Transadmittance of a saturated long-channel MOSFET

When the gate voltage of a MOSFET changes, the channel charge has to be rearranged before the drain current can settle. The transadmittance y_m(ω) describes this delay. For a long-channel transistor in saturation it follows in closed form from two statements: drift in the channel, and conservation of charge.

1. Premises and conventions

The transistor is n-channel, with channel width W, channel length L, gate capacitance per area C and electron mobility μ. The coordinate x runs from the source, x = 0, to the drain end of the channel, x = L. The premises are:

(a) The gradual-channel relation holds. With V(x,t) the channel potential relative to the source, the magnitude of the electron charge per area is C u(x,t), where

u(x,t) = v_GS(t) − V_T − V(x,t).

The threshold voltage V_T is constant along the channel and in time.

(b) Electrons move by drift with constant mobility. Diffusion and velocity saturation are left out.

(c) The transistor is in saturation, represented by u(L,t) = 0 at all times, with L constant.

(d) Source, drain and body are held at constant potentials. The gate carries a bias V_GS plus a small sinusoidal signal.

(e) Overlap capacitances and series resistances are left out, so the drain terminal current is the channel current at x = L.

Small signals are written as complex amplitudes multiplying exp(+jωt), with ω > 0. Current is positive when it enters the drain terminal. The overdrive is U = V_GS − V_T > 0, the gate signal has amplitude v, and the drain current signal has amplitude i_d. The transadmittance is y_m = i_d/v.

2. The channel equation

The electrons drift towards the drain with velocity μ ∂V/∂x. The channel current is therefore

i(x,t) = W μ C u ∂V/∂x.

The gate voltage does not depend on x, so ∂V/∂x = −∂u/∂x. Hence

i = −W μ C u ∂u/∂x = −W μ C ∂p/∂x, with p = u²/2.

The variable p makes the current a simple gradient.

Electron charge of magnitude W C u per length is stored in the channel, and it is carried in the +x direction at the rate i. Conservation of charge gives

W C ∂u/∂t = −∂i/∂x.

Inserting the current gives the channel equation

∂u/∂t = μ ∂²p/∂x².

The boundary conditions follow from the premises. At the source V = 0, so u(0,t) is the instantaneous overdrive. At the drain end u(L,t) = 0, so p(L,t) = 0.

3. The static state

Without a signal, ∂²p₀/∂x² = 0, and p₀ is linear in x. It falls from U²/2 at the source to zero at the drain end:

p₀ = (U²/2)(1 − x/L), u₀ = U √(1 − x/L).

The static drain current is

i₀ = −W μ C dp₀/dx = W μ C U²/(2L).

Its derivative with respect to V_GS is the static transconductance

g_m = W μ C U/L.

4. Linearisation

Write u = u₀ + u₁ exp(jωt) and p = p₀ + p₁ exp(jωt). Since p = u²/2, the terms of first order in the signal give

p₁ = u₀ u₁, or u₁ = p₁/u₀.

The first-order part of the channel equation is then

jω p₁/u₀ = μ d²p₁/dx².

At the source u₁ = v, so p₁(0) = U v. At the drain end p₁(L) = 0.

Now measure position from the drain end by s = 1 − x/L, which is 0 at the drain end and 1 at the source. Then u₀ = U√s and d²/dx² = (1/L²) d²/ds². Scale the unknown by its source value, p₁ = U v f(s), and define

t₀ = L²/(μ U), X = ω t₀.

The problem becomes

f″ = jX s^(−1/2) f, f(0) = 0, f(1) = 1,

where primes denote derivatives with respect to s. It contains a single parameter, X.

The drain current signal follows from i = −W μ C ∂p/∂x and d/dx = −(1/L) d/ds:

i_d = (W μ C/L) U v f′(0) = g_m v f′(0).

Therefore

y_m/g_m = f′(0).

The remaining task is to find the slope of f at the drain end.

5. Reduction to Bessel's equation

Try f(s) = √s F(z) with z = a s^(3/4), where a is a constant to be chosen. Since dz/ds = (3/4) z/s, the first derivative is

f′ = s^(−1/2) [F/2 + (3/4) z F′],

where a prime on F means d/dz. Differentiating once more,

f″ = −(1/2) s^(−3/2) [F/2 + (3/4) z F′] + (3/4) z s^(−3/2) [F′/2 + (3/4)(F′ + z F″)].

The first bracket contributes −(3/8) z F′, and the first term of the second bracket contributes +(3/8) z F′. These cancel, leaving

f″ = s^(−3/2) [(9/16)(z² F″ + z F′) − F/4].

The right side of the differential equation is jX s^(−1/2) √s F = jX F. Multiplying both sides by (16/9) s^(3/2) gives

z² F″ + z F′ − (4/9) F = (16/9) jX s^(3/2) F.

Because z² = a² s^(3/2), the right side becomes z² F if

a² = (16/9) jX, that is a = (4/3) √(jω t₀).

The root with positive real part is taken. The equation is now

z² F″ + z F′ − (z² + 4/9) F = 0.

This is the modified Bessel equation of order 2/3. Its two independent solutions are I_(2/3)(z) and I_(−2/3)(z), where I_ν denotes the modified Bessel function of the first kind,

I_ν(z) = Σ (z/2)^(2k+ν) / [k! Γ(k + ν + 1)], summed over k = 0, 1, 2, …

6. The boundary conditions

At the drain end z → 0, and the leading terms of the series decide.

For order −2/3, √s I_(−2/3)(z) tends to (a/2)^(−2/3)/Γ(1/3). This constant is not zero, so the condition f(0) = 0 excludes this solution.

For order +2/3, the series gives

√s I_(2/3)(a s^(3/4)) = (a/2)^(2/3) s Σ (a²/4)^k s^(3k/2) / [k! Γ(k + 5/3)].

This vanishes at s = 0 and has a finite slope there, (a/2)^(2/3)/Γ(5/3).

The condition f(1) = 1 fixes the factor in front:

f(s) = √s I_(2/3)(a s^(3/4)) / I_(2/3)(a).

The division requires I_(2/3)(a) ≠ 0. To prove this, let g(s) = √s I_(2/3)(a s^(3/4)) and suppose that g(1) = 0. Multiply g″ = jX s^(−1/2) g by the complex conjugate of g and integrate from 0 to 1. In the integration by parts the boundary terms vanish, because g is zero at both ends and g′ is finite. The result is

−∫ |g′|² ds = jX ∫ s^(−1/2) |g|² ds.

The left side is real and the right side is imaginary, so both are zero. Since X > 0, g would then vanish throughout the channel. This contradicts its nonzero slope at s = 0. Hence I_(2/3)(a) ≠ 0 for every ω > 0.

The solution also justifies the linearisation at the drain end, where u₀ itself goes to zero. The relative change of the channel charge is

u₁/u₀ = p₁/u₀² = (v/U) f(s)/s.

The ratio f(s)/s stays finite as s → 0. At fixed X the relative change can therefore be made as small as desired along the whole channel by reducing |v|/U.

7. The transadmittance

Dividing the slope found above by I_(2/3)(a) gives f′(0), and with it the result:

y_m/g_m = (a/2)^(2/3) / [Γ(5/3) I_(2/3)(a)],

a = (4/3) √(jω t₀), t₀ = L²/[μ (V_GS − V_T)].

It holds under premises (a) to (e) for a small gate signal, with no restriction to low frequency within that model. Width and gate capacitance enter through g_m and cancel from the ratio.

8. Low-frequency expansion

Use a²/4 = (4/9) jX in the Bessel series at s = 1. The factor (a/2)^(2/3) cancels, and the reciprocal of the result is

g_m/y_m = Σ Γ(5/3) (4jX/9)^k / [k! Γ(k + 5/3)].

Only whole powers of jX remain. For k = 1 the ratio of gamma functions is 3/5, and the coefficient is (3/5)(4/9) = 4/15. For k = 2 the coefficient is (16/81) / [2 (5/3)(8/3)] = 1/45. Thus

g_m/y_m = 1 + (4/15) jX + (1/45)(jX)² + …

Inverting the series, the second-order coefficient is (4/15)² − 1/45 = 11/225, so

y_m/g_m = 1 − (4/15) jω t₀ + (11/225)(jω t₀)² + …

The first-order term is a phase lag corresponding to a delay of (4/15) t₀. It does not lower the magnitude. To find the magnitude to second order, both real and imaginary parts are needed:

|y_m/g_m|² = (1 − 11X²/225)² + (4X/15)² + … = 1 − (22 − 16) X²/225 + …

Hence |y_m/g_m| = 1 − X²/75 + … The magnitude begins to fall in second order, while the phase changes in first order.

X = ω t₀ runs along the horizontal axis of the figure, which compares |y_m/g_m| from the full result with its low-frequency approximations; no other parameter enters. The full magnitude falls steadily, whereas that of the first-order expansion, |1 − (4/15) jX|, rises above one. The second-order form 1 − X²/75 follows the initial fall but drops too far at larger X.

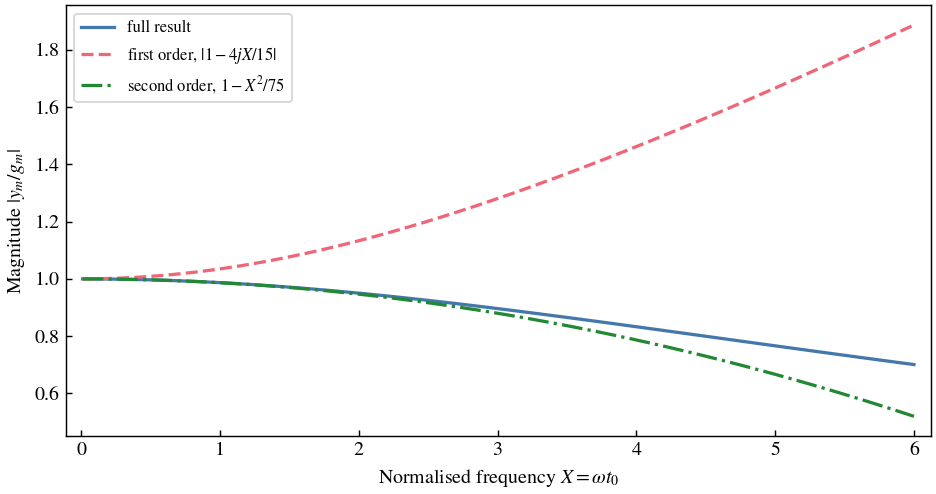

9. The same coefficient from the drain charge

The factor 4/15 can be obtained without Bessel functions. Multiply the conservation law W C ∂u/∂t = −∂i/∂x by x/L and integrate along the channel. Integration by parts on the right gives

d/dt ∫ W C (x/L) u dx = −i(L,t) + (1/L) ∫ i dx.

Define the drain-weighted charge magnitude Q_D = W C ∫ (x/L) u dx. The average current follows from i = −W μ C ∂p/∂x:

(1/L) ∫ i dx = (W μ C/L) [p(0,t) − p(L,t)] = W μ C u(0,t)²/(2L).

This is the static current formula evaluated at the instantaneous gate voltage. Therefore

i(L,t) = W μ C u(0,t)²/(2L) − dQ_D/dt.

In the small-signal problem u₁ = v f/√s and x/L = 1 − s. Using W L C/g_m = t₀, the balance becomes

y_m/g_m = 1 − jX ∫ (1 − s) f(s)/√s ds, integrated from 0 to 1.

This relation holds at every frequency covered by the model. As X → 0 the differential equation reduces to f″ = 0, so f = s, and the integral becomes

∫ (1 − s) √s ds = 2/3 − 2/5 = 4/15.

The first-order term is thus the current that changes the drain-weighted channel charge. In terms of a capacitance,

y_m ≈ g_m − jω (4/15) W L C

to first order in ω.

10. Numerical illustration

Take a model transistor with L = 500 nm and overdrive U = 0.3 V, driven at 10 GHz. The mobility is an assumed parameter, μ = 300 cm²/(V s). The results below belong to this model.

The characteristic time and the normalised frequency are

t₀ = L²/(μU) = 27.8 ps,

X = 2π × frequency × t₀ = 1.75.

The Bessel argument has magnitude (4/3)√X = 1.76 and a phase of 45°. Inserting it into the result of section 7 gives

y_m/g_m = 0.862 − j × 0.426.

The magnitude is 0.961 and the phase is −26.3°. Dividing the phase lag in radians by ω gives a phase delay of 7.30 ps, compared with the low-frequency value (4/15) t₀ = 7.41 ps.

The first-order expansion at the same frequency gives 1 − j × 0.465, with magnitude 1.10 and phase −25.0°. Its magnitude lies above one, whereas the full expression gives a magnitude below one. In this model the transadmittance at the stated frequency therefore has 96.1 percent of the static transconductance in magnitude, and the drain current signal lags the gate signal by 26.3°.